# The discretised Laplacian of lattice-regularised diffusion Monte Carlo

## 1. Premises and conventions

I use Hartree atomic units, $\hbar=m_e=e^2/4\pi\varepsilon_0=1$. Lengths are in bohr, energies in hartree, and the imaginary time $\tau$ is in inverse hartree. My premises are these.

1. The electrons are non-relativistic, and the continuum kinetic operator of one electron is $T=-\tfrac12\nabla^2$.
2. The nucleus is a fixed point charge $Z>0$ at the origin, with the bare potential $V=-Z/r$.
3. The Laplacian is replaced by second differences of step $a>0$ along an orthonormal triad $\mathbf e_1,\mathbf e_2,\mathbf e_3$. The position $\mathbf r$ remains a continuous variable, and wave functions are square integrable over all space.
4. An orientation average runs over all rotations of the triad with uniform weight, so that each $\mathbf e_i$ is uniformly distributed on the unit sphere.

By premise 3 the discretised Laplacian and the mesh kinetic operator are

$$\Delta_a f(\mathbf r)=\frac1{a^2}\sum_{i=1}^3\big[f(\mathbf r+a\mathbf e_i)+f(\mathbf r-a\mathbf e_i)-2f(\mathbf r)\big],\qquad T_a=-\tfrac12\Delta_a. \tag{1}$$

I write $\mathbf d$ for any of the six hop vectors $\pm a\mathbf e_i$. My Fourier convention is

$$\phi(\mathbf k)=(2\pi)^{-3/2}\int e^{-i\mathbf k\cdot\mathbf r}\,\psi(\mathbf r)\,d^3r .$$

For a normalised $\psi$, the mean of a function of momentum is $\langle g\rangle=\int g(\mathbf k)|\phi(\mathbf k)|^2d^3k$. For $N$ electrons the kinetic operator is the sum of $N$ commuting copies of (1), one for each electron, so I derive everything per electron.

## 2. The spectrum of the mesh kinetic energy

A shift by $\pm a\mathbf e_i$ multiplies the plane wave $e^{i\mathbf k\cdot\mathbf r}$ by $e^{\pm ik_ia}$, where $k_i=\mathbf k\cdot\mathbf e_i$. The bracket in (1) therefore multiplies it by $2\cos k_ia-2$. In momentum space $T_a$ is multiplication by

$$\varepsilon_a(\mathbf k)=\sum_{i=1}^3\frac{1-\cos k_ia}{a^2}=\frac2{a^2}\sum_{i=1}^3\sin^2\frac{k_ia}{2}. \tag{2}$$

Each squared sine lies between 0 and 1. Averaging (2) with the non-negative weight $|\phi|^2$, I find for every normalised state

$$0\le\langle T_a\rangle\le\frac6{a^2}. \tag{3}$$

The function $\varepsilon_a$ vanishes at $\mathbf k=0$ and equals $6/a^2$ at $k_1=k_2=k_3=\pi/a$. It is continuous, so it takes every value in between, and the spectrum of $T_a$ is the whole interval $[0,6/a^2]$. For $N$ electrons the bounds add to $0$ and $6N/a^2$. They hold for every state, and hence for antisymmetric ones.

Since $|\sin u|\le|u|$, the second form of (2) also gives $\varepsilon_a\le k^2/2$. The mesh kinetic energy of a state therefore cannot exceed its continuum kinetic energy.

## 3. The free hop rate

I separate the diagonal part of (1) from the shifts:

$$T_a=\Gamma\,(1-P),\qquad \Gamma=\frac3{a^2},\qquad Pf(\mathbf r)=\frac16\sum_{\mathbf d}f(\mathbf r+\mathbf d). \tag{4}$$

With no potential and no guiding function, the imaginary-time equation $\partial_\tau f=-T_af$ reads

$$\partial_\tau f(\mathbf r)=\frac1{2a^2}\sum_{\mathbf d}f(\mathbf r+\mathbf d)-\frac3{a^2}f(\mathbf r).$$

This is a master equation for a density of walkers. The first term is the gain from six neighbours, each at the rate $1/(2a^2)$. The second is the loss to the same six neighbours, at the total rate $6/(2a^2)=\Gamma$. Gain and loss cancel on integration over $\mathbf r$, so the number of walkers is conserved.

To obtain the statistics of the hops I exponentiate (4). The operator $P$ is an average of unitary shifts, so its norm is at most 1 and its exponential series converges:

$$e^{-\tau T_a}=\sum_{n=0}^\infty e^{-\Gamma\tau}\frac{(\Gamma\tau)^n}{n!}\,P^n. \tag{5}$$

Here $P^n$ performs $n$ independent hops, each chosen uniformly from the six vectors. Its coefficient is the Poisson probability of $n$ events with mean $\Gamma\tau$. A free electron thus hops at the rate $\Gamma=3/a^2$. The probability of no hop during $\tau$ is $e^{-\Gamma\tau}$, so the waiting time is exponentially distributed with mean $a^2/3$. No time step enters (5). For $N$ free electrons the total rate is $3N/a^2$.

The hops have zero mean and length $a$, and they are independent, so their squared lengths add. The mean square displacement is $\Gamma\tau\,a^2=3\tau$. The continuum propagator $e^{-\tau T}$ is a Gaussian of variance $\tau$ in each Cartesian direction, which also gives $3\tau$. The two mean square displacements agree for every $a$.

## 4. The orientation average and the shift of the kinetic energy

Let $t$ be the cosine of the angle between $\mathbf k$ and $\mathbf e_i$. By premise 4, $t$ is uniform on $[-1,1]$, and

$$\frac12\int_{-1}^1\cos(kat)\,dt=\frac{\sin ka}{ka}.$$

The three axes are correlated, but the average of a sum is the sum of the averages. Each term of (2) contributes equally, and I get

$$\bar\varepsilon_a(k)=\frac3{a^2}\left(1-\frac{\sin ka}{ka}\right). \tag{6}$$

The corresponding operator is $\bar T_a=\Gamma(1-\bar P)$, where $\bar P$ averages over a sphere of radius $a$. Equation (5) holds with $\bar P$ in place of $P$ and describes a walk whose triad is drawn afresh at each hop. The rate is still $3/a^2$. The bounds (3) survive too, because they hold for every orientation.

Inserting the sine series in (6) gives

$$\bar\varepsilon_a(k)=\frac{k^2}2-\frac{a^2k^4}{40}+\frac{a^4k^6}{1680}-\dots \tag{7}$$

I check the second coefficient by expanding first and averaging afterwards. The cosine series turns (2) into $k^2/2-(a^2/24)\sum_ik_i^4+\dots$. The mean of $t^4$ is $1/5$, so $\sum_ik_i^4$ averages to $3k^4/5$, and $\tfrac1{24}\cdot\tfrac35=\tfrac1{40}$.

Taking the expectation of (7) term by term would require all the moments of $k$ to exist. I use inequalities instead. Starting from $\cos u\le1$ and integrating from $0$ three times and five times, I obtain for $u\ge0$

$$u-\frac{u^3}6\le\sin u\le u-\frac{u^3}6+\frac{u^5}{120}.$$

The function

$$h(u)=\frac{120}{u^4}\left(\frac{\sin u}u-1+\frac{u^2}6\right)$$

therefore lies between 0 and 1, and by the sine series it tends to 1 as $u\to0$. In terms of it, (6) becomes $\bar\varepsilon_a-k^2/2=-(a^2k^4/40)\,h(ka)$.

Now let $\psi$ be a fixed normalised state with finite $\langle k^4\rangle$, and define the shift $\delta T=\langle\bar T_a\rangle-\langle T\rangle$. Then

$$\delta T=-\frac{a^2}{40}\big\langle k^4h(ka)\big\rangle,\qquad -\frac{a^2}{40}\langle k^4\rangle\le\delta T\le0. \tag{8}$$

The integrand $k^4h(ka)|\phi|^2$ is bounded by the integrable function $k^4|\phi|^2$ and tends to it pointwise as $a\to0$. The dominated convergence theorem gives

$$\delta T=-\frac{a^2}{40}\langle k^4\rangle+o(a^2). \tag{9}$$

By (8), this leading term is also a bound on the size of the shift at every $a$.

Two further integrations of the sine inequality give $\sin u\ge u-u^3/6+u^5/120-u^7/7!$. Inserted in (6), this bounds the remainder:

$$0\le\delta T+\frac{a^2}{40}\langle k^4\rangle\le\frac{a^4}{1680}\langle k^6\rangle. \tag{10}$$

The remainder is thus $O(a^4)$ whenever $\langle k^6\rangle$ is finite.

## 5. The hydrogenic 1s state

I take the normalised functions

$$\psi_\zeta(r)=\sqrt{\zeta^3/\pi}\;e^{-\zeta r},\qquad \nabla^2\psi_\zeta=\left(\zeta^2-\frac{2\zeta}r\right)\psi_\zeta. \tag{11}$$

For $\zeta=Z$ this is the ground state of $T+V$, with energy $-Z^2/2$. I leave $\zeta$ free so that I can vary the size of the state later.

### Moments of the momentum

The angular integration in the Fourier transform gives the factor $4\pi\sin(kr)/(kr)$. The radial integral is $\int_0^\infty r\sin(kr)\,e^{-\zeta r}dr=2\zeta k/(k^2+\zeta^2)^2$. Hence

$$\phi(k)=\frac{2\sqrt2}{\pi}\frac{\zeta^{5/2}}{(k^2+\zeta^2)^2},\qquad 4\pi k^2|\phi|^2=\frac{32}\pi\frac{\zeta^5k^2}{(k^2+\zeta^2)^4}.$$

The substitution $k=\zeta\tan\theta$ gives

$$\langle k^{2n}\rangle=\frac{32}\pi\,\zeta^{2n}\int_0^{\pi/2}\sin^{2n+2}\theta\,\cos^{4-2n}\theta\,d\theta .$$

For $n=0,1,2$ the integral is $\pi/32$, $\pi/32$ and $5\pi/32$. The first value confirms the normalisation, and the others give

$$\langle T\rangle=\tfrac12\langle k^2\rangle=\tfrac12\zeta^2,\qquad\langle k^4\rangle=5\zeta^4.$$

I check the fourth moment in position space, where it equals $\int|\nabla^2\psi_\zeta|^2d^3r$. From $\int_0^\infty r^ne^{-2\zeta r}dr=n!/(2\zeta)^{n+1}$ I have $\langle1/r\rangle=\zeta$ and $\langle1/r^2\rangle=2\zeta^2$. Equation (11) then gives $\zeta^4-4\zeta^4+8\zeta^4=5\zeta^4$ again.

With $\zeta=Z$, equation (9) becomes

$$\delta T=-\frac{a^2Z^4}8+o(a^2). \tag{12}$$

For $n=3$ the integrand grows as $\cos^{-2}\theta$ near $\pi/2$, so $\langle k^6\rangle$ diverges. The upper bound in (10) is then empty, and I compute the remainder directly.

### The shift at finite step

By (4), $\langle T_a\rangle=\Gamma(1-\langle P\rangle)$, and $\langle P\rangle$ is the mean overlap of $\psi_\zeta$ with its six shifted copies. The state is spherical, so all six overlaps have the same value $S$, whatever the orientation. For this state $\langle T_a\rangle$ and $\langle\bar T_a\rangle$ therefore coincide.

Let $r_A$ and $r_B$ be the distances from two centres a distance $a$ apart. I use the prolate spheroidal coordinates $\mu=(r_A+r_B)/a\ge1$ and $\nu=(r_A-r_B)/a\in[-1,1]$. After integration over the azimuth the volume element is $2\pi(a/2)^3(\mu^2-\nu^2)\,d\mu\,d\nu$. The product of the two orbitals is $(\zeta^3/\pi)e^{-y\mu}$ with $y=\zeta a$. Integrating over $\nu$ and then over $\mu$,

$$S(y)=\frac{y^3}2\int_1^\infty\left(\mu^2-\frac13\right)e^{-y\mu}d\mu=e^{-y}\left(1+y+\frac{y^2}3\right).$$

For every $a$, then,

$$\langle T_a\rangle=\frac3{a^2}\big[1-S(\zeta a)\big]. \tag{13}$$

Multiplying out the exponential series, I find that the coefficient of $y^n$ in $S$ is $(-1)^n(n-1)(n-3)/(3\,n!)$. Thus

$$S=1-\frac{y^2}6+\frac{y^4}{24}-\frac{y^5}{45}+O(y^6),$$

and at $\zeta=Z$

$$\langle T_a\rangle=\frac{Z^2}2-\frac{a^2Z^4}8+\frac{a^3Z^5}{15}+O(a^4Z^6). \tag{14}$$

This reproduces (12) by a route that does not use momentum space. The next term is of order $a^3$. By (10), a state with finite $\langle k^6\rangle$ could not have a term of order $a^3$.

## 6. The rule $a\propto1/Z$

I set $x=Za$ and define the relative deficit of the 1s kinetic energy as $\eta=-\delta T/(Z^2/2)$. From (13) and (14),

$$\eta(x)=1-\frac{6\,[1-S(x)]}{x^2}=\frac{x^2}4-\frac{2x^3}{15}+O(x^4). \tag{15}$$

The charge and the step enter through their product. To see that $\eta$ determines this product, I differentiate the overlap:

$$\frac{d}{dy}\,3\big[1-S(y)\big]=y(1+y)e^{-y}. \tag{16}$$

Integrating (16) from $0$ to $x$ and putting $y=xs$ gives

$$\eta(x)=1-2\int_0^1s\,(1+xs)\,e^{-xs}\,ds .$$

The function $(1+y)e^{-y}$ has the derivative $-ye^{-y}$ and falls from 1 to 0. So $\eta$ rises strictly from 0 to 1 as $x$ grows. Holding the relative deficit fixed is therefore equivalent to holding $Za$ fixed, which is the rule $a\propto1/Z$.

The bound (8) gives $\eta\le x^2/4$. A tolerance $\eta_0$ is thus met by the choice

$$a=\frac{2\sqrt{\eta_0}}Z,\qquad\Gamma=\frac{3Z^2}{4\eta_0}. \tag{17}$$

At fixed relative tolerance the free hop rate grows as $Z^2$. If I prescribe instead an absolute tolerance $|\delta T|\le\delta_0$, the same bound gives the sufficient step $a=\sqrt{8\delta_0}/Z^2$, with the rate $3Z^4/(8\delta_0)$.

## 7. Collapse onto the bare Coulomb singularity

Sections 4 to 6 concern the expectation value in a fixed state. I now let the state vary and ask for the lowest energy of

$$H_a=T_a-\frac Zr .$$

Take any normalised state that vanishes outside a sphere of radius $R$ about the nucleus. Its potential energy is at most $-Z/R$. By (3),

$$\langle H_a\rangle\le\frac6{a^2}-\frac ZR\;\longrightarrow\;-\infty\qquad(R\to0). \tag{18}$$

For every $a>0$, $H_a$ is unbounded below and has no ground state. The argument uses nothing about the kinetic operator except its upper bound, so it applies to $\bar T_a$ as well.

### The collapse within the 1s family

In the continuum the energy of $\psi_\zeta$ is $\zeta^2/2-Z\zeta$. The quadratic term outgrows the linear one, and the minimum lies at $\zeta=Z$. On the mesh, (13) gives

$$E_a(\zeta)=\frac{3\,[1-S(y)]-xy}{a^2}<\frac3{a^2}-Z\zeta, \tag{19}$$

where the inequality follows from $S>0$. As the orbital shrinks, its overlap with the shifted copies tends to zero and the kinetic energy saturates at $3/a^2$. The potential energy keeps falling.

By (16), the stationary points of (19) satisfy

$$y(1+y)e^{-y}=x. \tag{20}$$

The left side vanishes at $y=0$ and as $y\to\infty$. Its derivative is $(1+y-y^2)e^{-y}$, so it has a single maximum, at $y_c=(1+\sqrt5)/2$. Since $1+y_c=y_c^2$, the height of that maximum is $x_c=y_c^3e^{-y_c}$, which equals 0.840.

For $x<x_c$, equation (20) has two roots. The smaller is a local minimum of the energy, and it tends to the continuum solution $\zeta=Z$ as $x\to0$. The larger is a local maximum, beyond which the energy falls without limit. For $x>x_c$ the energy decreases monotonically with $\zeta$. A small value of $Za$ thus preserves a local minimum in this family but does not remove the collapse.

I compare the mesh energy (19) with the continuum ground-state energy $-Z^2/2$ in the figure, where both are divided by $Z^2$ and drawn against $\zeta/Z$ at four fixed values of $x=Za$. For $x=1/2$ and $x=2/3$ a local minimum lies slightly below the continuum value, and a barrier, lower for the coarser mesh, separates it from the collapse. Minimum and maximum merge at $x_c$ = 0.840, and for $x=1$ the energy falls monotonically.

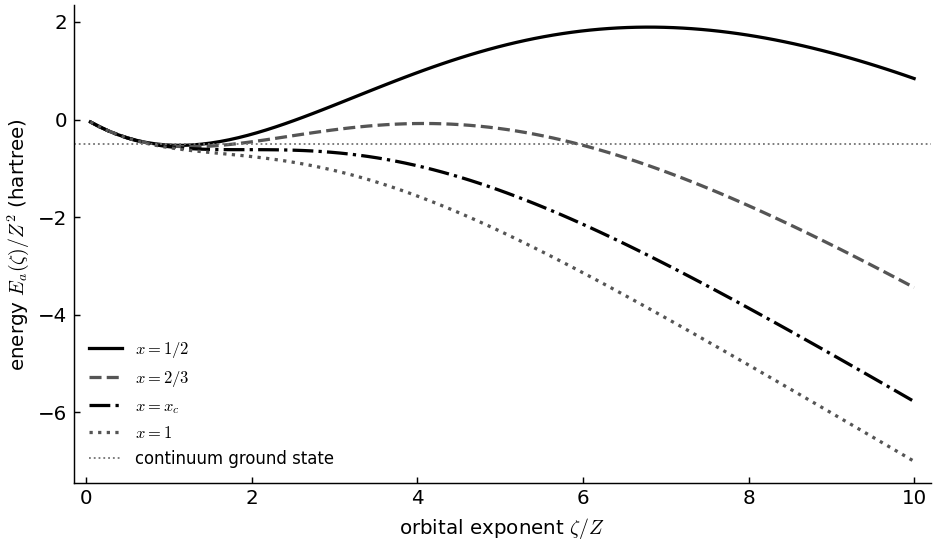

### The collapse in the projector

I write $H_a=(\Gamma+V)-\Gamma P$ and expand $e^{-\tau H_a}$ in the number of hops, as in (5). Each path now carries the positive weight $\exp(-\int V\,d\tau)$. For a non-negative starting density $f$, the path without hops gives a lower bound on the sum:

$$e^{-\tau H_a}f(\mathbf r)\ge e^{-\Gamma\tau}\,e^{Z\tau/r}f(\mathbf r).$$

Since $e^u\ge u^3/6$ for $u\ge0$, I have $r^2e^{Z\tau/r}\ge(Z\tau)^3/(6r)$, whose integral diverges at $r=0$. If $f$ exceeds a positive constant near the nucleus, the total weight of the walkers is infinite at every $\tau>0$. The finite rate $\Gamma$ leaves a walker the probability $e^{-\Gamma\tau}$ of staying in place, however close to the nucleus it is.

### A single fixed lattice

With a fixed triad, a walker remains on one cubic lattice through its starting point. Let the site nearest to the nucleus lie at a distance $b>0$. On this lattice $T_a\ge0$ and $V\ge-Z/b$, which bounds the lowest energy $E_0$ from below. The state confined to the nearest site has the kinetic energy $3/a^2$, the diagonal element in (4), and by the variational principle it bounds $E_0$ from above:

$$-\frac Zb\le E_0\le\frac3{a^2}-\frac Zb. \tag{21}$$

The energy on one such lattice is finite, but it depends on the offset and tends to $-\infty$ as $b\to0$. The upper bound drops below the continuum ground-state energy $-Z^2/2$ when $b<b_*$, where

$$\frac1{b_*}=Z\left(\frac3{x^2}+\frac12\right). \tag{22}$$

By (19), $E_a(\zeta)$ likewise lies below $-Z^2/2$ for every $\zeta\ge1/b_*$.

## 8. A potential that removes the collapse

Because $T_a$ is bounded, $T_a$ plus a potential is bounded below if and only if that potential is essentially bounded below. I therefore change the potential. For a positive trial function $\psi_T$ I define

$$V_a=V+\frac{(\Delta_a-\nabla^2)\psi_T}{2\psi_T},\qquad\tilde H_a=T_a+V_a .$$

The terms in $\Delta_a$ cancel when $\tilde H_a$ acts on $\psi_T$, so $\tilde H_a\psi_T=(T+V)\psi_T$. The local energy of the trial function is the same as in the continuum. For $\psi_T=\psi_\zeta$, equation (11) gives

$$V_a(\mathbf r)=\frac{\zeta-Z}r-\frac{\zeta^2}2+\frac1{2a^2}\sum_{\mathbf d}\Big[e^{-\zeta(|\mathbf r+\mathbf d|-r)}-1\Big].$$

By the triangle inequality $|\mathbf r+\mathbf d|-r$ lies between $-a$ and $a$, so the sum is bounded. The singular term vanishes under the cusp condition $\zeta=Z$, which I now impose. The potential is then lowest at the nucleus, where all six path differences equal $a$:

$$V_a(\mathbf r)\ge V_a(0)=-\frac{Z^2}2-\frac3{a^2}\big(1-e^{-x}\big). \tag{23}$$

To find the ground state I write an arbitrary state as $f=\psi_Zg$. Then

$$\Big\langle f\Big|\tilde H_a+\frac{Z^2}2\Big|f\Big\rangle=\frac1{2a^2}\sum_{\mathbf d}\int\psi_Z(\mathbf r)\,\psi_Z(\mathbf r+\mathbf d)\,g^*(\mathbf r)\big[g(\mathbf r)-g(\mathbf r+\mathbf d)\big]\,d^3r .$$

Exchanging the two ends of each hop leaves this sum unchanged, because $-\mathbf d$ occurs together with $\mathbf d$. The mean of the two forms is

$$\frac1{4a^2}\sum_{\mathbf d}\int\psi_Z(\mathbf r)\,\psi_Z(\mathbf r+\mathbf d)\,\big|g(\mathbf r+\mathbf d)-g(\mathbf r)\big|^2d^3r\ge0 .$$

It vanishes for constant $g$. Hence $\psi_Z$ is a ground state of $\tilde H_a$, with energy $-Z^2/2$, for every $a$.

## 9. Numerical illustration: the 1s shell of iron

I model the 1s shell of Fe as two non-interacting, non-relativistic electrons of opposite spin in the unscreened field of a point nucleus with $Z$ = 26. I assume the tolerance $\eta_0$ = 0.01 on the kinetic energy. All the numbers below belong to this model.

Equation (17) gives $x$ = 0.200 and a step of 0.00769 bohr, or 0.00407 Å. The values per electron are:

| Quantity | Formula | Value (atomic units) |
|---|---|---|
| Continuum kinetic energy | $Z^2/2$ | 338 |
| Top of the mesh spectrum | $6/a^2$ | 1.01 × 10⁵ |
| Free hop rate | $3/a^2$ | 50700 |
| Mean waiting time | $a^2/3$ | 1.97 × 10⁻⁵ |
| Leading shift | $-a^2Z^4/8$ | −3.38 |
| Cubic term | $a^3Z^5/15$ | 0.361 |
| Full shift | (13) minus $Z^2/2$ | −3.04 |

The relative deficit (15) is 0.00900, within the tolerance as the bound requires. For the two electrons together the kinetic energy is shifted by −6.08 hartree, and the free hop rate is 1.01 × 10⁵ per unit of imaginary time. Hydrogen reaches the same relative deficit with a step of 0.200 bohr, at a hop rate lower by the factor $Z^2$ = 676.

Since $x<x_c$, the energy (19) with the bare potential has a local minimum. From (20) it lies at $\zeta/Z$ = 1.018, with an energy of −341.2 hartree per electron, against −338.0 hartree in the continuum. The local maximum lies at $\zeta/Z$ = 25.1, with an energy of 2.89 × 10⁴ hartree.

Beyond the maximum the state collapses. Equation (22) gives $b_*$ = 5.09 × 10⁻⁴ bohr, and at $\zeta=2/b_*$ the energy has fallen to −51376 hartree. On a fixed lattice, (21) places $E_0$ below the continuum ground-state energy whenever a site lies within 0.0662 mesh steps of the nucleus.

With the potential of Section 8 and the trial function $\psi_Z$, the singularity is replaced by a well whose lowest value, by (23), is −9530 hartree. The ground-state energy on the same mesh is then −338.0 hartree per electron, equal to the continuum value.